PROBLEM

A DRAM sense amplifier contains two cross-coupled NMOS transistors. Transistor M1 has its drain on node 1 and its gate on node 2. Transistor M2 has its drain on node 2 and its gate on node 1. Both sources connect to a common-source line that is pulled down at a constant rate S > 0, in volts per second. The line is long: a latch at its far end sees a source voltage that falls three times more slowly than the one seen by a latch at its near end.

The node capacitances are C₁ = C + ΔC/2 and C₂ = C − ΔC/2, with ΔC > 0. The transistors are identical, with threshold voltage Vt and saturation current (β/2)(VGS − Vt)².

(a) Show by two different methods that the offset caused by ΔC, multiplied by the time constant of sensing, equals ΔC/(2β) to first order in ΔC, whatever the ramp rate.
(b) Compare the near and far latches.
(c) State what each method assumes.

CONVENTIONS AND CIRCUIT EQUATIONS

Let Vs be the local source voltage, so that dVs/dt = −S. Define

u₁ = V₁ − Vs − Vt, u₂ = V₂ − Vs − Vt.

Since the gates are crossed, u₂ is the overdrive of M1 and u₁ is the overdrive of M2. The node difference is D = V₁ − V₂ = u₁ − u₂, and the mean overdrive is u = (u₁ + u₂)/2.

Each transistor discharges its own drain node:

C₁ dV₁/dt = −(β/2)u₂², C₂ dV₂/dt = −(β/2)u₁².

Subtracting dVs/dt from each node's slope gives

du₁/dt = S − βu₂²/(2C₁) (1)
du₂/dt = S − βu₁²/(2C₂) (2)

The offset Vos is the size of the node difference which, at the steady mean overdrive, leaves neither node gaining on the other. The time constant τ is the time in which a small departure from that balance grows by a factor e.

FIRST DERIVATION: THE NODE DIFFERENCE AS A FUNCTION OF TIME

Step 1. The common motion.
Take the mean of (1) and (2) and keep terms up to first order in D and ΔC. The first-order terms cancel in the mean, which leaves

du/dt = S − βu²/(2C).

The steady value follows from du/dt = 0:

Vov = √(2CS/β).

A small deviation of u from Vov obeys d(u − Vov)/dt = −(βVov/C)(u − Vov), so it decays. The nodes then follow the source at the rate S.

Step 2. The difference.
Subtract (2) from (1):

dD/dt = βu₁²/(2C₂) − βu₂²/(2C₁).

To first order, 1/C₁ = 1/C − ΔC/(2C²) and 1/C₂ = 1/C + ΔC/(2C²). Also u₁² − u₂² = 2uD. Therefore

dD/dt = (βu/C)D + βu²ΔC/(2C²). (3)

The first term is the regeneration of the latch. The second is the drive due to the imbalance: at equal currents the node with the larger capacitance falls more slowly.

Step 3. Insert the steady overdrive.
With u = Vov, the coefficient of D is βVov/C = √(2βS/C). Its inverse is the time constant:

τ = √(C/(2βS)).

Because βVov²/(2C) = S, the drive term equals SΔC/C. Equation (3) becomes

dD/dt = D/τ + SΔC/C.

Step 4. Solve.
With D = D₀ at t = 0,

D(t) = (D₀ + SτΔC/C) exp(t/τ) − SτΔC/C. (4)

The sign of the bracket decides which node ends high. The bracket vanishes at D₀ = −SτΔC/C, so

Vos = SτΔC/C.

The negative sign of this D₀ means that node 1, which has the larger capacitance, must start lower for the latch to be balanced.

Step 5. Form the product.
The time constant satisfies Sτ² = C/(2β). Hence

Vos τ = Sτ²ΔC/C = ΔC/(2β).

The ramp rate has cancelled: Vos is proportional to √S and τ to 1/√S.

SECOND DERIVATION: A CONSERVED FUNCTION AND ITS SADDLE POINT

This route keeps C₁ and C₂ as they are and doesn't solve for the motion in time.

Step 1. Find the conserved function.
The right side of (1) depends on u₂ alone, and that of (2) on u₁ alone. Define

F(u₁, u₂) = S(u₂ − u₁) − βu₂³/(6C₁) + βu₁³/(6C₂).

Its partial derivatives are

∂F/∂u₂ = S − βu₂²/(2C₁) = du₁/dt,
∂F/∂u₁ = −S + βu₁²/(2C₂) = −du₂/dt.

Along any motion of the latch, therefore,

dF/dt = −(du₂/dt)(du₁/dt) + (du₁/dt)(du₂/dt) = 0.

Each motion stays on one level curve of F.

Step 2. Locate the balance point.
Both partial derivatives vanish, with positive overdrives, at u₁ = a₁ and u₂ = a₂, where

a₁ = √(2C₂S/β), a₂ = √(2C₁S/β).

At this point both nodes fall at the rate S and their difference stays constant. The offset is the size of that difference:

Vos = a₂ − a₁ = √(2S/β) (√C₁ − √C₂).

Step 3. Read the time constant from the curvature.
The second derivatives at the balance point are

∂²F/∂u₁² = βa₁/C₂ > 0, ∂²F/∂u₂² = −βa₂/C₁ < 0,

and the mixed derivative is zero. The point is a saddle. Write x = u₁ − a₁ and y = u₂ − a₂. Near the saddle the level curve through it consists of the two lines y = rx and y = −rx, with

r² = a₁C₁/(a₂C₂) = √(C₁/C₂).

The motion near the saddle is dx/dt = −(βa₂/C₁)y and dy/dt = −(βa₁/C₂)x. On the line y = −rx the departure grows at the rate λ = βa₂r/C₁. On the line y = rx it decays at the same rate. Inserting a₂ and r gives

λ = √(2βS)/(C₁C₂)^(1/4), τ = 1/λ = (C₁C₂)^(1/4)/√(2βS).

The combination w = rx − y obeys dw/dt = λw, so the sign of w decides the outcome. If the latch starts at the mean overdrive of the saddle, then y = −x and w = (r + 1)x. The outcome changes at x = 0, which confirms that a₂ − a₁ is the offset as defined.

Step 4. Form the product.
The factors √S cancel before any expansion in ΔC:

Vos τ = (√C₁ − √C₂)(C₁C₂)^(1/4)/β. (5)

Now insert C₁ = C + ΔC/2 and C₂ = C − ΔC/2 and expand:

Vos τ = [ΔC/(2β)] [1 − (ΔC/C)²/32 + …].

The leading term is the result of the first derivation. The first correction is of second order in ΔC/C, and it too is free of S.

NEAR AND FAR ENDS OF THE LINE

Let the index n denote the near end and f the far end, with S_f = S_n/3. The formulas above give

τ_f = √3 τ_n, Vos_f = Vos_n/√3, Vos_f τ_f = Vos_n τ_n.

The far latch regenerates more slowly and tolerates the capacitance imbalance better, by the same factor.

For a numerical model, take the assumed values C = 60 fF, ΔC = 3 fF, β = 1 mA/V², Vt = 0.4 V and S_n = 0.15 V/ns. The first-order formulas then give:

Near end
Ramp rate: 0.15 V/ns
Steady overdrive: 134 mV
Time constant: 0.447 ns
Offset: 3.35 mV

Far end
Ramp rate: 0.0500 V/ns
Steady overdrive: 77.5 mV
Time constant: 0.775 ns
Offset: 1.94 mV

The product is 1.50000 mV·ns at the near end and 1.50000 mV·ns at the far end. Formula (5), which retains the finite ΔC, gives 1.49988 mV·ns.

The ramp rate cancels in the product Vos τ because Vos is proportional to √S and τ to 1/√S. The plot shows the first-order τ, Vos and Vos τ against the local ramp rate, each divided by its near-end value, with C = 60 fF, ΔC = 3 fF and β = 1 mA/V² held fixed. From the near end to the far end, τ rises to 1.73 times its near-end value and Vos falls to 0.577 times its own, while the product stays level.

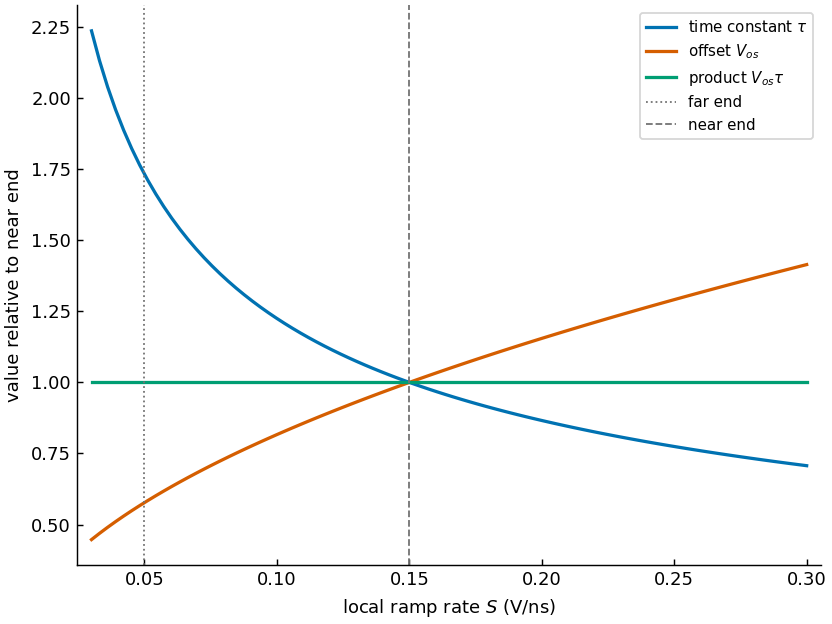

The tradeoff also enters the time needed to develop a signal. Let the signal oppose the imbalance: node 2 starts above node 1 by v₀, with v₀ > Vos. Setting D₀ = −v₀ in (4), the size of the difference reaches a larger value v_m after

t_m = τ ln[(v_m − Vos)/(v₀ − Vos)].

The logarithm increases with Vos, because its derivative is 1/(v₀ − Vos) − 1/(v_m − Vos) > 0. The smaller offset at the far end therefore makes the logarithm smaller there, and the ratio of the far time to the near time is less than √3.

For v₀ = 10 mV and v_m = 30 mV, the linear equation gives t_m = 0.621 ns at the near end and 0.966 ns at the far end. Their ratio is 1.56, against √3 = 1.73 for the time constants. Each time is counted from the instant at which the local latch has its steady overdrive and the stated signal.

WHAT EACH ROUTE ASSUMES

Both routes share these premises:

1. Both transistors conduct in saturation, so u₁ > 0, u₂ > 0 and |D| < Vt.
2. They have equal β and equal, constant Vt, and their saturation current doesn't depend on the drain voltage.
3. Each node has a constant capacitance to a fixed potential, and no other current flows into it.
4. The local source voltage is a prescribed straight ramp. The line enters through the local value of S.
5. The offset refers to a latch whose mean overdrive already has its steady value.

The first derivation further assumes that |D| is small compared with Vov and that ΔC is small compared with C. It keeps first-order terms from the outset. In return it gives the whole time course (4) within that approximation.

The second derivation needs no small ΔC to find the balance point, the growth rate there or the product (5). It assumes small departures from the saddle when it reads off the growth rate. A small ΔC enters at the last step, where (5) is reduced to ΔC/(2β).

Premise 5 fixes the numerical factor, as the conserved function shows. At the saddle, βa₂²/(2C₁) = S and βa₁²/(2C₂) = S, so the value of F there is

F = (2/3)S(a₂ − a₁).

Suppose instead that the ramp starts the latch from zero mean overdrive. The balanced starting difference is then of order ΔC, and the cubic terms of F are of order ΔC³. What remains at the start is F = S(u₂ − u₁). Equating the two values of F gives a starting offset of (2/3)Vos to first order. Its product with the same τ is ΔC/(3β). The independence of ramp rate survives this change of starting condition, while the factor 1/2 becomes 1/3.

ANSWER

For a latch in steady following, Vov = √(2CS/β), τ = √(C/(2βS)) and Vos = SτΔC/C, so that Vos τ = ΔC/(2β) to first order in ΔC. At the far end, where S is three times smaller, τ is √3 times larger and Vos is √3 times smaller.